# Target-to-device offset from coma: a worked problem with margin comments

## Problem

The upper layer of an overlay pair is exposed at a wavelength $\lambda$ of 13.5 nm and an image-side numerical aperture $\mathrm{NA}$ of 0.33. It contains two gratings, both periodic along $x$:

- the device grating, with pitch $P_d$ of 44 nm;
- the overlay target, with pitch $P_t$ of 72 nm.

All lengths are at wafer scale. The illumination is one plane wave at normal incidence. The mask is thin, each grating is mirror-symmetric about its line centre, and the image field is scalar. The pupil has the coma

$$W(\rho,\theta)=Z\,(3\rho^3-2\rho)\cos\theta ,$$

where $\rho$ is the pupil radius divided by its edge value and $\theta$ is measured from the $x$ axis. The coefficient $Z$ is a length, with an assumed value of 0.20 nm. Any other aberration present, defocus included, is equal at opposite pupil points.

The lower layer is correctly placed at both gratings. The upper layer has a common registration error $d$ in addition to its coma shifts. The readout returns the midpoint of the printed lines without error of its own, and gives a target overlay $m$ of +0.80 nm, counted as upper minus lower.

Find:

(a) the coma shifts $s_d$ and $s_t$ of device and target;  
(b) the offset $\Delta=s_t-s_d$;  
(c) the device overlay, and what remains of it after the upper layer has been moved to make the target read zero;  
(d) the target pitches for which $|\Delta|$ stays within 0.10 nm, and the largest $Z$ that meets this limit at the original target pitch.

**Sign convention.** A wavefront error $W$ multiplies the pupil field by $\exp(+2\pi i W/\lambda)$. The order at $\theta=0$ contributes $\exp(+2\pi i x/P)$ to the image. Reversing the sign of the aberration phase alone reverses $s_d$, $s_t$ and $\Delta$ together.

## Solution

### Beside “three beams”

*The condition $\rho\le 1$ is half of what is needed.*

A grating of pitch $P$ sends its order $n$ to the pupil radius $|n|\rho$, with

$$\rho=\frac{\lambda}{P\,\mathrm{NA}} .$$

The first orders pass if $\rho\le1$. The second orders are blocked if $2\rho>1$. Three beams therefore form the image of a general symmetric grating when

$$\frac{\lambda}{\mathrm{NA}}\le P<\frac{2\lambda}{\mathrm{NA}} .$$

Here the interval runs from 40.9 nm to 81.8 nm, and both pitches lie inside it. The pupil radii are

- device: $\rho_d$ = 13.5 nm / (44 nm × 0.33) = 0.9298;
- target: $\rho_t$ = 13.5 nm / (72 nm × 0.33) = 0.5682.

The units cancel, as they must for a relative radius.

### Beside “the grating shifts”

*Why the whole image moves, and why dose and focus do not enter.*

The first orders sit at $\theta=0$ and $\theta=\pi$. Since $\cos\theta$ changes sign between them, their coma phases are $+\varphi$ and $-\varphi$, with

$$\varphi=\frac{2\pi}{\lambda}\,Z\,(3\rho^3-2\rho).$$

The zero order is at $\rho=0$, where $W=0$. Let its amplitude be $a$, real and positive by choice of the overall phase. Mirror symmetry gives both first orders the same amplitude $b\,e^{i\gamma}$, with $b>0$. The phase $\gamma$ also holds defocus and every other aberration that is equal at opposite pupil points. The image field is

$$E(x)=a+b\,e^{i\gamma}\left[e^{i(2\pi x/P+\varphi)}+e^{-i(2\pi x/P+\varphi)}\right]
=a+2b\,e^{i\gamma}\cos\!\left(\frac{2\pi x}{P}+\varphi\right).$$

With $C=\cos(2\pi x/P+\varphi)$, the intensity is

$$|E|^2=a^2+4ab\cos\gamma\;C+4b^2C^2 .$$

Position enters through $C$ alone. The coma phase therefore replaces $x$ by $x-s$ throughout the image, where

$$\frac{2\pi s}{P}=-\varphi ,\qquad s=-\frac{\varphi P}{2\pi}.$$

This choice of $s$ goes continuously to zero with $Z$, which excludes a jump by a period. At any intensity threshold that produces lines, the two edges of a line lie symmetrically about its centre. That centre has moved by $s$, whatever the threshold. The phase $\gamma$ changes the contrast terms and leaves $s$ alone.

### Beside “by an amount that depends on pitch”

*The missing line of algebra.*

Insert $\varphi$ and use $P=\lambda/(\rho\,\mathrm{NA})$:

$$s=-\frac{P}{\lambda}\,Z(3\rho^3-2\rho)
=-\frac{Z(3\rho^3-2\rho)}{\rho\,\mathrm{NA}}
=-\frac{Z}{\mathrm{NA}}\,(3\rho^2-2).$$

The wavelength has cancelled as a prefactor and survives inside $\rho$. Because $\mathrm{NA}$ and $\rho$ are pure numbers, $s$ has the unit of $Z$. No expansion in small $Z$ was made.

**(a)** The common factor is $Z/\mathrm{NA}$ = 0.20 nm / 0.33 = 0.606 nm. The steps give:

| Quantity | Device | Target |
|---|---|---|
| Pitch (nm) | 44 | 72 |
| $3\rho^2-2$ | 0.593 | −1.03 |
| $W(\rho,0)$ (nm) | 0.110 | −0.117 |
| $\varphi$ (rad) | 0.0513 | −0.0546 |
| Shift $s$ (nm) | −0.360 | 0.625 |

### Beside “magnitude”

*Magnitudes must not be subtracted.*

The factor $3\rho^2-2$ changes sign at $\rho=\sqrt{2/3}$, which corresponds to the pitch

$$P_0=\sqrt{\frac32}\,\frac{\lambda}{\mathrm{NA}} ,$$

or 50.1 nm here. The device pitch is below this value and the target pitch above it, so the gratings move in opposite directions. The size of their separation is the sum of the two magnitudes. Subtracting the magnitudes would give 0.266 nm, which is not the offset.

The plot below shows the shift $s$ against the pitch $P$ across the three-beam interval, with $Z$ = 0.20 nm, $\lambda$ = 13.5 nm and $\mathrm{NA}$ = 0.33 held fixed. The curve rises through zero at $P_0$, between the two marked pitches. The vertical distance between its values at these pitches is the size of the separation.

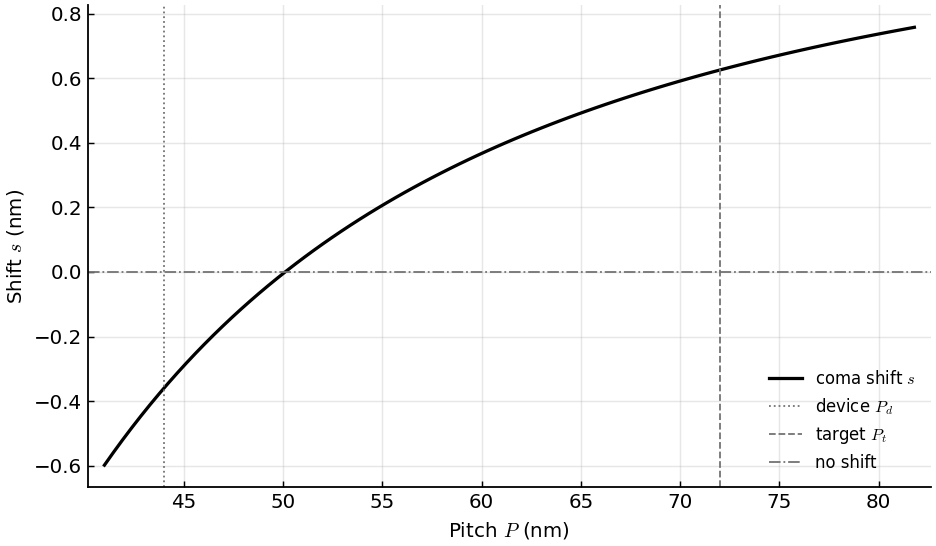

### Beside “target-to-device offset”

*Where the constant 2 goes.*

Subtract the signed shifts:

$$\Delta=s_t-s_d
=-\frac{Z}{\mathrm{NA}}\left[(3\rho_t^2-2)-(3\rho_d^2-2)\right]
=\frac{3Z}{\mathrm{NA}}\left(\rho_d^2-\rho_t^2\right).$$

The term $-2\rho\cos\theta$ in $W$ is a pupil tilt. It moves every grating by $+2Z/\mathrm{NA}$ and drops out of the difference. If coma is written as $3Z\rho^3\cos\theta$ without that tilt, $s_d$ and $s_t$ change, but $\Delta$ does not.

**(b)** With numbers,

$\Delta$ = 3 × 0.606 nm × (0.8644 − 0.3228) = **+0.985 nm**.

The target lies on the positive-$x$ side of where the device shift would have put it. In terms of pitch, the same result reads

$$\Delta=\frac{3Z\lambda^2}{\mathrm{NA}^3}\left(\frac1{P_d^2}-\frac1{P_t^2}\right).$$

For positive $Z$, a target coarser than the device gives a positive offset in the stated convention. Equal pitches give zero.

### Beside “wavefront slope”

*The shift of a fringe pattern is a ratio, not a derivative.*

It is tempting to take the shift from the local slope of the wavefront, as for a ray:

$$-\frac{1}{\mathrm{NA}}\frac{\partial W}{\partial\rho}\bigg|_{\theta=0}
=-\frac{Z}{\mathrm{NA}}(9\rho^2-2).$$

The three-beam image contains light from $\rho$ and from the opposite point, and none from the neighbourhood of either. Its displacement follows from the phase difference between these two points divided by their separation. That is the chord $W(\rho,0)/\rho$, which gives $3\rho^2-2$. The slope rule would replace the 3 in $\Delta$ by 9 and triple the offset.

### Beside “overlay reading”

*Which way the correction goes.*

The upper target is displaced by $d+s_t$, and the upper device by $d+s_d$. The lower layer is correctly placed, so these are the two overlay values:

$$m=d+s_t,\qquad m_d=d+s_d=m-\Delta .$$

**(c)** The device overlay is

$m_d$ = 0.80 nm − 0.985 nm = **−0.185 nm**.

It has the opposite sign to the target reading. Moving the upper layer by $-m$ makes the target read zero and leaves the device at

$$m_d-m=-\Delta ,$$

which is **−0.985 nm**. This is larger in magnitude than the device error before the move. To centre the device instead, the upper layer must move by $-m_d$, after which the target reads $+\Delta$.

If the lower layer had a target-to-device offset $\Delta_{\text{low}}$ of its own, the same subtraction would give $m_d=m-(\Delta-\Delta_{\text{low}})$. Equal offsets in the two layers would cancel.

### Beside “choose a suitable target”

*A tolerance on the offset is a tolerance on $\rho^2$.*

Let $\tau$ be the permitted magnitude of $\Delta$. For $Z>0$, the condition $|\Delta|\le\tau$ becomes

$$\rho_d^2-\frac{\mathrm{NA}\,\tau}{3Z}\le\rho_t^2\le\rho_d^2+\frac{\mathrm{NA}\,\tau}{3Z}.$$

Since $P_t=\lambda/(\mathrm{NA}\,\rho_t)$, the larger radius belongs to the smaller pitch:

$$P_{\pm}=\frac{\lambda}{\mathrm{NA}}\left(\rho_d^2\mp\frac{\mathrm{NA}\,\tau}{3Z}\right)^{-1/2}.$$

**(d)** The half-width in $\rho^2$ is 0.33 × 0.10 nm / (3 × 0.20 nm) = 0.0550. Within the three-beam interval, the permitted target pitches run from **42.66 nm to 45.47 nm**. Both ends satisfy the three-beam condition.

If the target pitch stays at 72 nm, the coma must shrink instead. Solving $\Delta=\tau$ for $Z$ gives

$$Z_{\max}=\frac{\mathrm{NA}\,\tau}{3(\rho_d^2-\rho_t^2)} ,$$

which is **0.0203 nm**. Since $\Delta$ is proportional to $Z$, this is the assumed coma multiplied by $\tau/\Delta$.

### Beside “coma coefficient”

*Peak value and root-mean-square value differ by a fixed factor.*

In this normalisation $W=Z$ at the pupil edge, $\rho=1$ and $\theta=0$. The mean of $W$ over the pupil vanishes because of $\cos\theta$, and its mean square is

$$\frac{1}{\pi}\int_0^{2\pi}\!\!\int_0^1 W^2\,\rho\,d\rho\,d\theta
=Z^2\left(\frac98-2+1\right)=\frac{Z^2}{8}.$$

A coma specified by its root-mean-square value $W_{\text{rms}}$ therefore has $|Z|=\sqrt8\,W_{\text{rms}}$; its sign must be given separately. The coefficient assumed here corresponds to $W_{\text{rms}}$ = 0.0707 nm.

### Beside “a coarser target”

*What changes when second orders enter.*

Suppose $2\rho\le1$ and the second orders have nonzero amplitude. The pair of order $n$ contributes a cosine of period $P/n$ to the field. Repeating the phase calculation at radius $n\rho$ gives its displacement:

$$s_n=-\frac{Z}{\mathrm{NA}}\,(3n^2\rho^2-2),\qquad
s_2-s_1=-\frac{9Z}{\mathrm{NA}}\,\rho^2 .$$

The two cosines no longer share one displacement, so the step that replaced $x$ by a single $x-s$ is lost. The offset formula above therefore rests on $\rho\le1<2\rho$ for both gratings, together with on-axis coherent illumination.